# Quantum oscillation of film energy and its inverse-square decay

A metal film a few atomic layers thick holds its electrons in discrete subbands. As the film thickens, new subbands drop below the Fermi level one after another, and the film energy oscillates with thickness. For a free-electron film of thickness $L$ between hard walls, at zero temperature and fixed Fermi level, the leading oscillatory grand potential per area is

$$
\Omega_{\rm osc}(L)=\frac{E_F}{2\pi^2L^2}\sum_{p=1}^{\infty}\frac{\sin(2pk_FL)}{p^3}.
$$

The sum has period $\pi/k_F$ in $L$, and the prefactor decays as $1/L^2$. Two derivations follow, then an application to a model epitaxial contact-metal film of 10 to 20 layers.

## Model and conventions

The electrons have mass $m$, two spin states and no mutual interaction. The potential is zero inside the film and infinite outside. Energies are measured from the bottom of this well. A reservoir fixes the Fermi level at $E_F=\hbar^2k_F^2/2m$, so $k_F$ does not change with $L$. The symbol $\Omega$ denotes the grand potential per film area.

The wave functions vanish at both walls, so the perpendicular wave numbers are $n\pi/L$ with $n=1,2,\dots$, and the subband bottoms are

$$
E_n=\frac{\hbar^2\pi^2n^2}{2mL^2}=E_F\frac{n^2}{\nu^2},\qquad \nu=\frac{k_FL}{\pi}.
$$

In the plane, the number of states per area with wave number below $k$ is $2\cdot\pi k^2/(2\pi)^2=k^2/2\pi$. With in-plane energy $\varepsilon=\hbar^2k^2/2m$ this gives the constant density of states $m/\pi\hbar^2$. At zero temperature each occupied state contributes its energy minus $E_F$. A subband with $E_n<E_F$ therefore contributes

$$
\frac{m}{\pi\hbar^2}\int_0^{E_F-E_n}(\varepsilon+E_n-E_F)\,d\varepsilon
=-\frac{m}{2\pi\hbar^2}(E_F-E_n)^2 .
$$

Since $m/\hbar^2=k_F^2/2E_F$, the sum over subbands is

$$
\Omega=-\frac{E_Fk_F^2}{4\pi}\,S(\nu),\qquad
S(\nu)=\sum_{n=1}^{N}\left(1-\frac{n^2}{\nu^2}\right)^2,
$$

where $N$ is the largest integer not above $\nu$. Both derivations evaluate $S(\nu)$.

## Derivation 1: Poisson summation

Define $f(y)=(1-y^2/\nu^2)^2$ for $|y|\le\nu$ and $f(y)=0$ elsewhere. This function is even, and both $f$ and $f'$ are continuous, because each vanishes at $y=\pm\nu$. With $f(0)=1$,

$$
S=\frac12\left[\sum_{n=-\infty}^{\infty}f(n)-1\right].
$$

The Poisson summation formula replaces the sum over integers by a sum over Fourier integrals:

$$
\sum_{n=-\infty}^{\infty}f(n)=\sum_{p=-\infty}^{\infty}\int_{-\nu}^{\nu}f(y)\cos(2\pi py)\,dy .
$$

Substitute $y=\nu u$ and combine $p$ with $-p$:

$$
S=\nu J(0)-\frac12+2\nu\sum_{p=1}^{\infty}J(2\pi p\nu),\qquad
J(a)=\int_0^1(1-u^2)^2\cos(au)\,du .
$$

The first integral is $J(0)=1-\frac23+\frac15=\frac8{15}$.

For $a>0$, integrate by parts repeatedly. With $g(u)=(1-u^2)^2$ the derivatives are

$$
g'=-4u+4u^3,\quad g''=-4+12u^2,\quad g'''=24u,\quad g''''=24,
$$

and the integral is

$$
J(a)=\left[\frac{g\sin au}{a}+\frac{g'\cos au}{a^2}-\frac{g''\sin au}{a^3}-\frac{g'''\cos au}{a^4}+\frac{g''''\sin au}{a^5}\right]_0^1 .
$$

The lower limit gives zero. At the upper limit $g=g'=0$, $g''=8$ and $g'''=g''''=24$, so

$$
J(a)=-\frac{8\sin a}{a^3}-\frac{24\cos a}{a^4}+\frac{24\sin a}{a^5}.
$$

Insert $a=2\pi p\nu=2pk_FL$. The first term contributes

$$
S_{\rm osc}=-\frac{2}{\pi^3\nu^2}\sum_{p=1}^{\infty}\frac{\sin(2\pi p\nu)}{p^3}.
$$

The other two terms together are bounded in magnitude by

$$
\frac{3}{\pi^4\nu^3}\sum_{p=1}^{\infty}\frac1{p^4}+\frac{3}{2\pi^5\nu^4}\sum_{p=1}^{\infty}\frac1{p^5},
$$

which falls as $1/\nu^3$. The first term is thus the leading oscillation for large $\nu$. Multiply it by $-E_Fk_F^2/4\pi$ and use $\nu^2=k_F^2L^2/\pi^2$:

$$
\Omega_{\rm osc}=\frac{E_Fk_F^2}{2\pi^4\nu^2}\sum_{p=1}^{\infty}\frac{\sin(2\pi p\nu)}{p^3}
=\frac{E_F}{2\pi^2L^2}\sum_{p=1}^{\infty}\frac{\sin(2pk_FL)}{p^3}.
$$

The terms $\frac{8}{15}\nu-\frac12$ give the smooth part,

$$
\Omega_{\rm smooth}=-\frac{2E_Fk_F^3}{15\pi^2}L+\frac{E_Fk_F^2}{8\pi}.
$$

It consists of a bulk term proportional to $L$ and a constant for the two surfaces.

## Derivation 2: finite power sums

This route adds the filled subbands directly. Expanding the square gives

$$
S=N-\frac{2}{\nu^2}\sum_{n=1}^{N}n^2+\frac1{\nu^4}\sum_{n=1}^{N}n^4,
$$

with the power sums

$$
\sum_{n=1}^{N}n^2=\frac{N^3}{3}+\frac{N^2}{2}+\frac N6,\qquad
\sum_{n=1}^{N}n^4=\frac{N^5}{5}+\frac{N^4}{2}+\frac{N^3}{3}-\frac{N}{30}.
$$

Let $x=\nu-N$, so that $0\le x<1$. This fraction measures how far the film has grown from the opening of one subband toward the next. Put $N=\nu-x$ and collect powers of $\nu$:

- Order $\nu$: $1-\frac23+\frac15=\frac8{15}$.
- Order $\nu^0$: $-x+(2x-1)+(-x+\frac12)=-\frac12$.
- Order $\nu^{-1}$: $(-2x^2+2x-\frac13)+(2x^2-2x+\frac13)=0$.
- Order $\nu^{-2}$: $(\frac23x^3-x^2+\frac13x)+(-2x^3+3x^2-x)=-\frac43b(x)$, where $b(x)=x^3-\frac32x^2+\frac12x$.

The two remaining orders come from the fourth-power sum. Altogether,

$$
S=\frac{8\nu}{15}-\frac12-\frac{4b(x)}{3\nu^2}+\frac{c(x)}{\nu^3}-\frac{d(x)}{5\nu^4},
$$

$$
c(x)=x^4-2x^3+x^2-\frac1{30},\qquad
d(x)=x^5-\frac52x^4+\frac53x^3-\frac16x .
$$

The functions $c$ and $d$ are bounded on $0\le x\le1$, so the leading oscillation is the term with $b(x)$:

$$
\Omega_{\rm osc}=\frac{E_Fk_F^2}{4\pi}\,\frac{4b(x)}{3\nu^2}=\frac{\pi E_F}{3L^2}\,b(x).
$$

It remains to write $b$ as a Fourier series. Because $b(1-x)=-b(x)$, its mean and its cosine coefficients vanish. For the sine coefficients, set $\kappa=2\pi p$ and integrate by parts. The boundary terms with $b$ vanish since $b(0)=b(1)=0$, those with sines vanish since $\sin\kappa=0$, and $b''(x)=6x-3$ leaves

$$
2\int_0^1b(x)\sin(\kappa x)\,dx=\frac{2[b''(1)-b''(0)]}{\kappa^3}=\frac{12}{(2\pi p)^3}=\frac{3}{2\pi^3p^3}.
$$

The periodic continuation of $b$ is continuous and the coefficients are absolutely summable, so the series converges to $b$. Since $x$ and $\nu$ differ by an integer, $\sin(2\pi px)=\sin(2\pi p\nu)=\sin(2pk_FL)$. Hence

$$
\Omega_{\rm osc}=\frac{\pi E_F}{3L^2}\,\frac{3}{2\pi^3}\sum_{p=1}^{\infty}\frac{\sin(2pk_FL)}{p^3}
=\frac{E_F}{2\pi^2L^2}\sum_{p=1}^{\infty}\frac{\sin(2pk_FL)}{p^3},
$$

in agreement with the first derivation.

## Period and envelope

Increasing $L$ by $\pi/k_F$ adds $2\pi p$ to each phase and leaves the sum unchanged. In the same step $\nu$ grows by one, so one more subband is filled.

The cubic $b(x)$ has its extrema where $3x^2-3x+\frac12=0$, that is at $x=(3\pm\sqrt3)/6$, with $|b|=\sqrt3/36$. The leading oscillation therefore stays within

$$
|\Omega_{\rm osc}|\le\frac{\sqrt3\,\pi E_F}{108\,L^2}.
$$

Doubling the thickness reduces this envelope to one quarter.

## Application: a model film of 10 to 20 layers

Consider a model epitaxial contact-metal film with assumed effective $k_F=$ 15.8 nm⁻¹, assumed layer spacing $d=$ 0.29 nm and the free-electron mass. The thickness is $L=Md$ for $M$ layers. These parameters give $E_F=$ 9.51 eV and a period $\pi/k_F=$ 0.199 nm. The envelope is 57.0 meV/nm² at 10 layers and 14.2 meV/nm² at 20 layers.

Growth samples the oscillation at whole layers. Each layer advances $\nu$ by $k_Fd/\pi=$ 1.46. Write this advance as $\frac32-\delta$, with $\delta=$ 0.0415. The $p=1$ harmonic at $M$ layers then becomes

$$
\sin(2k_FMd)=-(-1)^M\sin(2\pi\delta M).
$$

It alternates in sign from layer to layer under a slow envelope. The envelope first vanishes at $M=1/(2\delta)=$ 12.0, where the roles of even and odd layers are exchanged.

To connect this with the growth mode, compare a flat film of $M$ layers with a film of the same mean thickness, half of whose area has $M+1$ layers and half $M-1$. Leave out step and strain energies. The split changes the grand potential per area by $\Delta_M/2$, where

$$
\Delta_M=\Omega(M+1)+\Omega(M-1)-2\Omega(M).
$$

The smooth part is linear in $M$ plus a constant, so it cancels in $\Delta_M$. A positive $\Delta_M$ favours the flat film over the split, and a negative one favours the split.

In the table, "leading" is the derived $1/L^2$ result, and "full" also includes the terms with $c(x)$ and $d(x)$. The values of $\Delta_M$ use the full oscillation. All energies are in meV/nm².

| Layers $M$ | $x$ | Leading | Full | $\Delta_M$ |
|---|---|---|---|---|
| 10 | 0.585 | −24.4 | −26.0 | 134 |
| 11 | 0.0435 | 18.6 | 20.0 | −67.4 |
| 12 | 0.502 | −0.401 | −1.43 | 11.5 |
| 13 | 0.960 | −12.3 | −11.4 | 32.7 |
| 14 | 0.419 | 11.9 | 11.3 | −55.0 |
| 15 | 0.877 | −21.4 | −21.0 | 70.0 |
| 16 | 0.336 | 16.9 | 16.7 | −74.0 |
| 17 | 0.794 | −19.7 | −19.6 | 73.0 |
| 18 | 0.253 | 17.1 | 17.0 | −68.0 |
| 19 | 0.711 | −14.2 | −14.3 | 59.6 |
| 20 | 0.170 | 13.8 | 13.9 | −50.3 |

In this model, flat films of 10, 12, 13, 15, 17 and 19 layers are favoured over the split, while those of 11, 14, 16, 18 and 20 layers are not. The favoured thicknesses change from even to odd between 12 and 13 layers, on either side of the node of the $p=1$ harmonic.

How do even and odd layers exchange their roles as the film thickens? The points show the leading $\Omega_{\rm osc}$ at whole layers for $k_F=$ 15.8 nm⁻¹ and $d=$ 0.29 nm, and two smooth curves join the even and the odd values separately. The curves cross at zero at $M=$ 12.0: the even branch lies below the odd one before this node and above it afterwards.

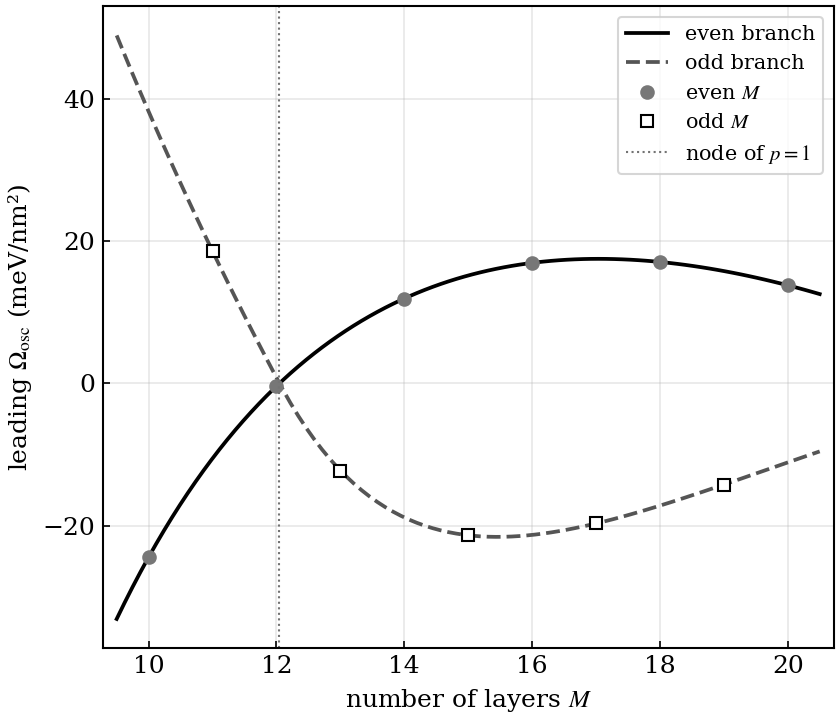

## What each route assumes

Both routes share the premises of the model: hard walls, a parabolic band with two spin states, independent electrons, zero temperature, and a Fermi level that does not depend on $L$. Both identify the leading term by taking $k_FL/\pi$ large.

**Poisson summation** uses the continuity of $f$ and $f'$ and the decay of its Fourier integrals, which makes the sum over $p$ converge absolutely. The coefficient of the leading term comes from the jump of $f''$ at the Fermi level, where $g''(1)=8$. The harmonics $p$ appear directly.

**Finite power sums** use the fact that each subband contributes a polynomial in $n$. This follows from the hard-wall levels $E_n\propto n^2$ and the constant in-plane density of states. The expression for $S$ in terms of $\nu$ and $x$ is an identity for every $\nu>0$, before any large-thickness step. Fourier analysis enters at the end, to turn the cubic $b(x)$ into the sine series.